# How a resist edge responds to dose, contrast and blur

## From noise to displacement

Let $x$ run across a line, and let $m$ be the latent-image quantity that decides development: resist dissolves where $m$ exceeds a threshold $m_t$. Write $m=\bar m(x)+\delta m$, where the fluctuation has zero mean and standard deviation $\sigma_m$. The mean profile crosses the threshold at $x_e$.

**Predict.** At fixed $\sigma_m$, does a steeper profile roughen or smooth the edge?

The displaced edge obeys $\bar m(x_e+\delta x)+\delta m=m_t$. Assume fluctuations small enough that, over the distance $\delta x$, the mean profile is straight with nonzero slope and $\delta m$ is constant. To first order $\delta x=-\delta m/(d\bar m/dx)$, so the standard deviation of the edge position is

$$\sigma_x=\frac{\sigma_m}{|d\bar m/dx|}. \tag{1}$$

A steeper profile smooths the edge.

For pure dose noise, $m=f(D)$ is a smooth, noise-free function of the local dose $D$, with $f'>0$ and $f(D_t)=m_t$. To first order, noise and slope both carry the factor $f'$, which cancels:

$$\sigma_x=\frac{\sigma_D/\bar D}{\mathrm{ILS}},\qquad \mathrm{ILS}=\left|\frac{d\ln\bar D}{dx}\right|_{x_e}. \tag{2}$$

Here ILS is the image log-slope, and $\sigma_D/\bar D$ is also taken at the edge.

## The baseline

An ArF immersion exposure at wavelength $\lambda$ = 193 nm prints lines of pitch $p$ = 80 nm with average dose $D_0$ = 30 mJ/cm². Model the incident dose as $D_0(1-C\cos kx)$, with $k=2\pi/p$ and assumed contrast $C$ = 0.6.

The model resist is two-dimensional. It absorbs an assumed fraction $\eta$ = 0.1 of the photons, each of energy $E=hc/\lambda$, as a Poisson process. Acid diffusion spreads each event into a normalised Gaussian $K$ of assumed standard deviation $s$ = 6 nm per axis. Define $D$, in both noise and ILS, as this blurred dose: $E/\eta$ times the sum of the Gaussians. All numerical results belong to this model.

By Campbell's theorem, a sum of kernels $K$ over Poisson points of density $n$ has mean $\int Kn\,dA$ and variance $\int K^2n\,dA$. Convolution with $K$ multiplies $\cos kx$ by $g=e^{-k^2s^2/2}$. The square $K^2$ is a normalised Gaussian of width $s/\sqrt2$ divided by $4\pi s^2$. Therefore

$$\bar D=D_0(1-Cg\cos kx),\qquad \sigma_D^2=\frac{ED_0}{4\pi s^2\eta}\left(1-C\sqrt g\cos kx\right). \tag{3}$$

Choose $D_t=D_0$. The edges then lie at $x=\pm p/4$, giving equal lines and spaces. There $\mathrm{ILS}=kCg$ and $\sigma_D/\bar D=N^{-1/2}$, where $N=4\pi s^2\eta D_0/E$ is the effective photon count. Equation (2) becomes

$$\sigma_x=\frac{e^{k^2s^2/2}}{kCs}\sqrt{\frac{E}{4\pi\eta D_0}}. \tag{4}$$

A relative noise of 0.871 % and an ILS of 0.0422 nm⁻¹ give $\sigma_x$ = 0.207 nm. Each change below starts from this baseline.

## Change 1: a less sensitive resist

**Predict.** Dose and threshold are both doubled. Which part of (2) responds?

The edge stays in place and the logarithmic slope is unchanged. Twice as many photons reduce the relative noise by $1/\sqrt2$. Equation (4) gives $\sigma_x$ = 0.146 nm.

## Change 2: lower contrast

**Predict.** The contrast falls to 0.45. Does the edge become noisier, or more sensitive to the same noise?

At $\cos kx=0$ the variance in (3) is independent of $C$, while the ILS is proportional to $C$. The same noise moves the edge farther: $\sigma_x$ grows by a factor of 1.33 to 0.275 nm.

## Change 3: steeper chemistry

**Predict.** Take $m=(D/D_t)^\gamma$ with $m_t=1$, and double $\gamma$. Does the sharper latent image help?

The slope of $m$ at the edge, $\gamma\,\mathrm{ILS}$, doubles. So does its noise, $\sigma_m=\gamma\,\sigma_D/\bar D$. By (1), $\sigma_x$ stays at 0.207 nm.

## Change 4: longer diffusion

**Predict.** Does doubling $s$ smooth the edge? Does quadrupling it?

Two effects compete. Averaging over a larger area lowers the relative noise as $1/s$, while blur lowers the ILS through $g$. From (4),

$$\frac{d\ln\sigma_x}{d\ln s}=k^2s^2-1.$$

Averaging wins below $s=p/2\pi$ = 12.7 nm, and loss of slope wins above it. Doubling $s$ to 12 nm lowers $\sigma_x$ to 0.144 nm. Quadrupling it to 24 nm passes the minimum and raises $\sigma_x$ to 0.273 nm, above the baseline.

Does the best diffusion length depend on dose or contrast? The plot shows $\sigma_x$ from (4) against $s$ at $p$ = 80 nm and $D_t=D_0$, for the baseline $D_0$ = 30 mJ/cm² and $C$ = 0.6, for doubled dose and threshold, and for the contrast lowered to 0.45. Each change only multiplies the curve by a constant factor, so all three minima lie at $s$ = 12.7 nm, set by the pitch alone.

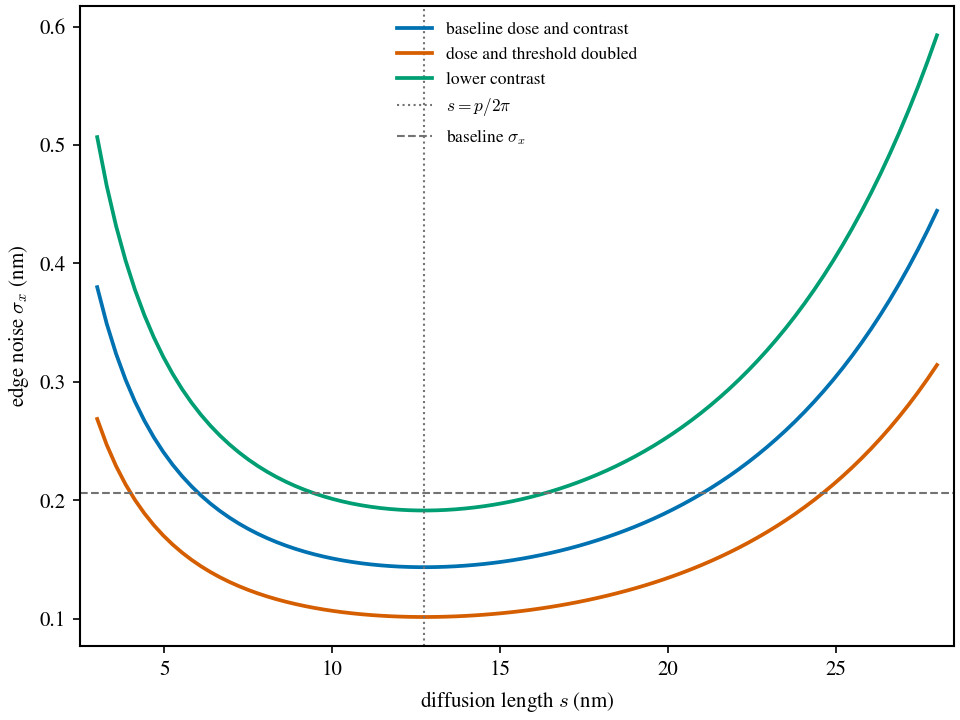

## Change 5: more dose on the same resist

**Predict.** The dose becomes $D_0=rD_t$ at fixed $D_t$. Does $\sigma_x$ scale as $r^{-1/2}$, as in Change 1?

This time the edge moves toward the dark line centre until its mean dose is again $D_t$, so expect little change in relative noise. The profile steepens by the factor $r$, and leaving its steepest point costs slope at second order in $r-1$. For $r$ near 1, expect a response close to $1/r$.

To calculate it, set $\bar D=D_t$ in (3). An edge exists for $|r-1|<rCg$, with

$$\cos kx_e=\frac{r-1}{rCg}.$$

Substitution gives

$$\mathrm{ILS}=k\sqrt{r^2C^2g^2-(r-1)^2},\qquad \left(\frac{\sigma_D}{\bar D}\right)^2=\frac1N\left(r-\frac{r-1}{\sqrt g}\right),$$

where $N$ keeps its baseline value. At $r=1$,

$$\frac{d\ln\sigma_x}{d\ln r}=-1-\frac{g^{-1/2}-1}{2},$$

which equals −1.03, close to the predicted $-1$. For finite changes:

| $r$ | Line width $2x_e$ (nm) | Relative noise (%) | ILS (nm⁻¹) | $\sigma_x$ (nm) |
|---|---|---|---|---|
| 0.8 | 52.3 | 0.876 | 0.0299 | 0.293 |
| 1 | 40 | 0.871 | 0.0422 | 0.207 |
| 1.2 | 32.0 | 0.866 | 0.0481 | 0.180 |

The lower dose widens the line and roughens its edge. The higher dose narrows the line and multiplies $\sigma_x$ by 0.872, a larger reduction than the factor $r^{-1/2}$ = 0.913. In both cases the relative noise changes by less than one part in a hundred, so the response comes mainly from the log-slope.